# Percolation law for nearest-neighbour hopping

Hopping sites lie at random in three dimensions, with density $N$. The goal is to find how the conductivity $\sigma$ depends on $N$ when hop rates fall exponentially with distance. Each "Pause" asks for a prediction, and the lines after it give the answer.

## 1. Premises and conventions

1. **Sites.** The sites form a homogeneous Poisson distribution: their positions are independent and their mean density is $N$.
2. **Rates.** In equilibrium, the number of hops per unit time from site $i$ to site $j$ equals the number from $j$ to $i$. Both are
$$\Gamma_{ij}=\Gamma_0\,e^{-2r_{ij}/a}\,e^{-E/(k_BT)},$$
where $r_{ij}$ is the separation. The length $a$ is defined by this formula. The activation energy $E$ and the prefactor $\Gamma_0$ are common to all pairs and independent of $a$ and $N$.
3. **Small field.** The response is linear. Out of equilibrium, the forward and backward hop flows have the ratio $e^{(\mu_i-\mu_j)/(k_BT)}$, where $\mu_i$ is the electrochemical potential at site $i$.
4. **Connectivity.** Join every pair closer than a length $R$. The mean number of neighbours of a site is called $B$, and there is one threshold $B_c$:
   - For $B<B_c$ all clusters are finite. Let $D_i$ be the diameter of the cluster containing $i$. Given two sites $i$ and $j$ at any separation, the mean of $D_i^2+D_j^2$ stays below a finite bound $M$.
   - For $B>B_c$ a network with equal conductances on all joined pairs has a finite, nonzero conductivity.

The threshold is taken as a given number, $B_c=$ 2.7.

## 2. From hops to resistors

**Pause.** Two sites differ slightly in electrochemical potential. How does the net current depend on that difference?

Let $u=\mu_i-\mu_j$. The net hop flow is the backward flow times $e^{u/(k_BT)}-1$. To first order in $u$, the backward flow may be replaced by its equilibrium value:
$$J_{ij}=\Gamma_{ij}\left(e^{u/(k_BT)}-1\right)\simeq\Gamma_{ij}\,\frac{u}{k_BT}.$$

A carrier of charge $q$ gives the current $qJ_{ij}$, and the corresponding voltage is $u/q$. Their ratio is the conductance
$$G_{ij}=\frac{q^2\Gamma_{ij}}{k_BT}=G_T\,e^{-2r_{ij}/a},\qquad G_T=\frac{q^2\Gamma_0}{k_BT}\,e^{-E/(k_BT)}.$$

In a steady state no charge accumulates on a site, so the currents obey Kirchhoff's law. The hopping problem is therefore a random resistor network. The factor $G_T$ multiplies every conductance and hence multiplies $\sigma$.

## 3. What a bottleneck does

**Pause.** Two terminals are linked by a chain of three hops with lengths $2\ell$, $3\ell$ and $2\ell$. A direct hop of length $5\ell$ links them in parallel. Which length controls the conductance as $a\to0$?

Series resistances add, and parallel conductances add:
$$\frac{G}{G_T}=\frac{1}{2e^{4\ell/a}+e^{6\ell/a}}+e^{-10\ell/a}
=e^{-6\ell/a}\left[\frac{1}{1+2e^{-2\ell/a}}+e^{-4\ell/a}\right].$$

The bracket tends to 1, so $a\ln(G/G_T)\to-6\ell$. The controlling length is $3\ell$, the longest hop on the better route. In the random network, the corresponding length is the smallest $R$ at which joined pairs can span the whole sample.

## 4. The critical length

The mean number of sites within $R$ of a given site is the density integrated over a sphere:
$$B=\int_0^R4\pi Nr^2\,dr=\frac{4\pi}{3}NR^3.$$

Setting $B=B_c$ defines the critical length $r_c$:
$$\frac{4\pi}{3}Nr_c^3=B_c
\quad\Longrightarrow\quad
r_c=\left(\frac{3B_c}{4\pi}\right)^{1/3}N^{-1/3}.$$

**Pause.** Is the exponent of $\sigma$ then $-r_c/a$ or $-2r_c/a$?

A bond of length $r_c$ has conductance $G_Te^{-2r_c/a}$, which suggests $-2r_c/a$. The next two sections prove it by enclosing $\sigma$ between two bounds.

## 5. A minimum principle and the lower bound

Apply a mean field of magnitude $\mathcal E$ along $x$ to a large cube of volume $V$. Write the site voltages as $-\mathcal E\varphi_i$, with $\varphi_i=x_i+\chi_i$. The deviations $\chi_i$ have zero mean gradient. In the limit of large $V$,
$$\sigma=\min_{\chi}\frac1V\sum_{\text{pairs}}G_{ij}(\varphi_i-\varphi_j)^2.$$

To see this, set the derivative of the sum with respect to each $\chi_i$ to zero. The result is Kirchhoff's law at site $i$. The sum is a convex quadratic form, so this stationary point is a minimum. Multiplied by $\mathcal E^2$, the minimum sum is the dissipated power $\sigma\mathcal E^2V$.

Every term is nonnegative. Lowering or removing a conductance therefore cannot raise $\sigma$.

**Pause.** Which bonds would you remove to obtain a simple network that still conducts?

Choose $0<\delta<1$ and set $R_+=(1+\delta)r_c$. Remove all bonds longer than $R_+$. Each remaining bond has a conductance of at least $G_Te^{-2R_+/a}$, so lower it to that value. The network now has equal conductances and lies above the threshold. Its conductivity is the common conductance divided by a length, and $N^{-1/3}$ can serve as that length:
$$\sigma\ge G_TN^{1/3}s_\delta\,e^{-2(1+\delta)r_c/a},\qquad s_\delta>0.$$

The number $s_\delta$ depends on $NR_+^3$, which is fixed by $\delta$ and $B_c$. It does not depend on $a$.

## 6. The upper bound

Any trial choice of $\chi_i$ in the minimum principle gives an upper bound on $\sigma$.

**Pause.** The short bonds have the largest conductances. Which trial voltages prevent them from dissipating power?

Set $R_-=(1-\delta)r_c$ and join all pairs closer than $R_-$. This network is below the threshold, so its clusters are finite. Give every site in a cluster the same $\varphi$, namely the smallest $x$ coordinate found in that cluster. Then:

- Bonds shorter than $R_-$ lie within a cluster and contribute zero.
- The deviation obeys $|\chi_i|\le D_i$. It has a finite mean square and is assigned by the same rule everywhere, so its mean gradient vanishes in the large cube.
- For a longer bond, $|\varphi_i-\varphi_j|\le r_{ij}+D_i+D_j$. The square of a sum of three terms is at most three times the sum of their squares. The mean of $(\varphi_i-\varphi_j)^2$ at separation $r$ is therefore at most $3(r^2+M)$.

The number of pairs per unit volume with separation between $r$ and $r+dr$ is $\tfrac12N\cdot4\pi Nr^2dr$. Hence
$$\sigma\le G_T\,e^{-2R_-/a}K_\delta(a),$$
$$K_\delta(a)=6\pi N^2\int_{R_-}^{\infty}r^2(r^2+M)\,e^{-2(r-R_-)/a}\,dr.$$

The integral converges. Its integrand decreases when $a$ decreases, so for $a\le a_m$ we have $K_\delta(a)\le K_\delta(a_m)$, a finite constant.

## 7. Closing the gap

Take logarithms of both bounds and multiply by $a$:
$$-2(1+\delta)r_c+a\ln s_\delta
\le a\ln\frac{\sigma}{G_TN^{1/3}}
\le-2(1-\delta)r_c+a\ln\frac{K_\delta(a_m)}{N^{1/3}}.$$

Keep $N$ and $\delta$ fixed and let $a\to0$. The terms with $s_\delta$ and $K_\delta$ vanish. Since $\delta$ can then be made as small as desired,
$$\lim_{a\to0}a\ln\frac{\sigma}{G_TN^{1/3}}=-2r_c.$$

**Pause.** This limit was taken at fixed density. Why does it also give the density dependence?

Measure all positions in units of $N^{-1/3}$. The sites then have unit density, and the bond exponents depend on the single parameter $\nu=aN^{1/3}$. Conductivity is conductance divided by length, so
$$\sigma=G_TN^{1/3}S(\nu).$$

Inserting $r_c$ into the limit gives the percolation law:
$$\boxed{\ln S(\nu)=-\frac{C}{\nu}\,[1+o(1)]\quad(\nu\to0),\qquad C=2\left(\frac{3B_c}{4\pi}\right)^{1/3}}$$

Here $o(1)$ denotes a quantity that tends to zero with $\nu$. For the given threshold, $C=$ 1.73. The relation is often abbreviated as
$$\sigma\propto\exp\left(-\frac{C}{aN^{1/3}}\right),$$
where the proportionality sign refers to the leading exponent. The derivation does not determine the remaining prefactor in $S(\nu)$.

The leading exponent also gives a sensitivity to density:
$$\frac{d}{d\ln N}\left(-\frac{C}{aN^{1/3}}\right)=\frac{C}{3aN^{1/3}}.$$
It is positive: a denser set of sites has a shorter critical hop.

## 8. Numerical illustration: a donor impurity band

Take a model of the impurity band in phosphorus-doped silicon, with every donor a hopping site. The model uses an assumed length $a=$ 2 nm and an assumed common activation energy $E=$ 5 meV. The results below belong to this model.

**Pause.** If the donor density doubles, does the exponential factor also double?

Evaluate the leading exponential $P=\exp[-C/(aN^{1/3})]$ at two given densities:

| Quantity | Lower density | Higher density |
|---|---:|---:|
| $N$ (cm⁻³) | 10¹⁷ | 2 × 10¹⁷ |
| $aN^{1/3}$ | 0.0928 | 0.117 |
| $r_c$ (nm) | 18.6 | 14.8 |
| $C/(aN^{1/3})$ | 18.6 | 14.8 |
| $P$ | 8.27 × 10⁻⁹ | 3.85 × 10⁻⁷ |

Doubling the density multiplies $P$ by 46.5. This is the ratio of the leading exponentials, without the undetermined prefactor.

The leading exponential $P$ is compared with a factor simply proportional to $N$, chosen to agree with it at the lower density; $a=$ 2 nm and $B_c=$ 2.7 are held fixed. On these logarithmic axes $P$ is steeper than the proportional line over the whole range shown, and its slope lessens as the density grows.

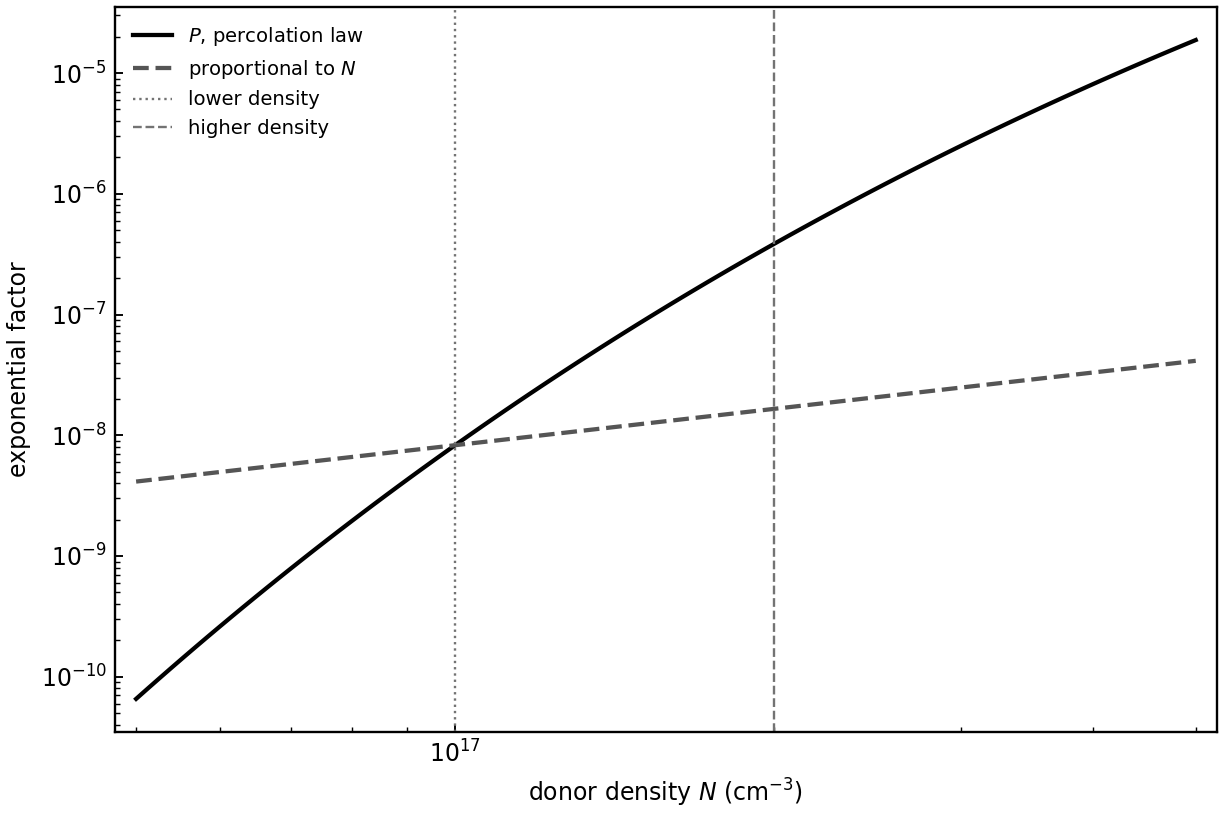

**Pause.** Now fix the density and warm the model from 5 K to 10 K. Which part of $\sigma$ changes?

The geometric factor $N^{1/3}S(\nu)$ contains no temperature and cancels. With $\Gamma_0$ and $E$ held constant,
$$\frac{\sigma(T_2)}{\sigma(T_1)}=\frac{T_1}{T_2}\exp\left[\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

The ratio is 166. In this model, temperature acts through the common factor $G_T$, while donor density sets the critical hop and with it the percolation exponent.